# Exciton size and reduced mass

An exciton is an electron and a hole bound by their attraction. In a monolayer semiconductor, its lowest state can be approximated by the envelope $e^{-r/a}$, where $r$ is the electron-hole distance and the decay length $a$ measures the size. In atomic units, the energy is

$$E(a)=\frac{1}{2\mu a^2}+V(a),$$

with $\mu$ the reduced mass and $V$ the mean attraction energy. The first term, the kinetic energy, favours a large pair, and the second a small one. The energy is lowest where $dE/da=0$, that is, where

$$\frac{1}{\mu a^2}=a\,\frac{dV}{da}.$$

The figure shows the two sides of this condition for $\mu=0.35$ electron masses. The dielectric constant of the surroundings is $\kappa$, and the screening length $r_0$ describes the polarizability of the sheet itself. Panels (b) and (c) use rough values for MoSe₂; panel (a) is a model without the sheet's polarizability.

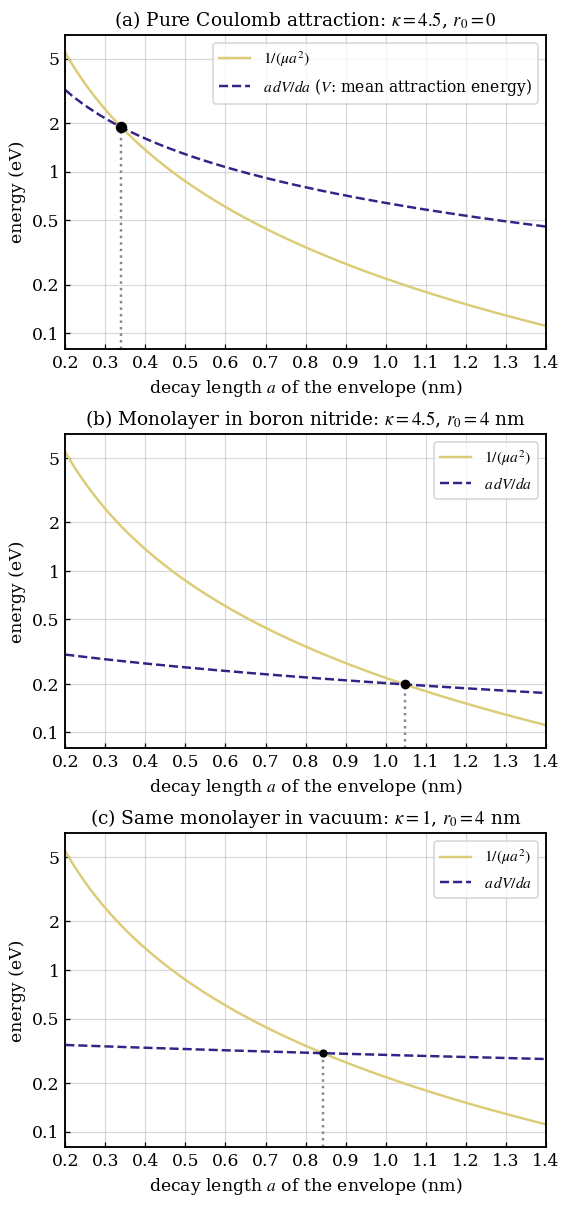

Each black dot marks the size for the mass used. The same curves also give the size for another mass. At a given $a$, the attraction energy does not depend on $\mu$, so the dashed curve stays in place while the solid curve is divided by the factor by which the mass grows. For a doubled reduced mass, the new size is therefore found where the solid curve, as drawn, is twice as high as the dashed one. On the logarithmic axis this is a fixed vertical gap, equal to the distance between the marks 0.1 and 0.2.

In panel (c), this gap opens to the left of the dot, where the solid curve has risen slightly above 0.6 eV. The heavier exciton thus has $a$ just below 0.6 nm, about 0.7 of the marked size. In panel (a), the size would halve, to a value beyond the left edge of the plot.

The slope of the dashed curve explains the difference. If it follows $a^{-s}$ between the old and new sizes, the balance gives

$$a\propto\mu^{-1/(2-s)}.$$

For a pure Coulomb attraction $s=1$, and the size varies as $1/\mu$. A level dashed curve has $s=0$, which means that $V$ grows as the logarithm of $a$; the size then varies only as $1/\sqrt{\mu}$. Panel (c) is close to this limit, because the polarizable sheet weakens the attraction at short distance.

In panel (b), the dashed curve falls more steeply than in (c), so doubling the mass shrinks the exciton by a somewhat larger factor. The new size can be found there with the same vertical gap.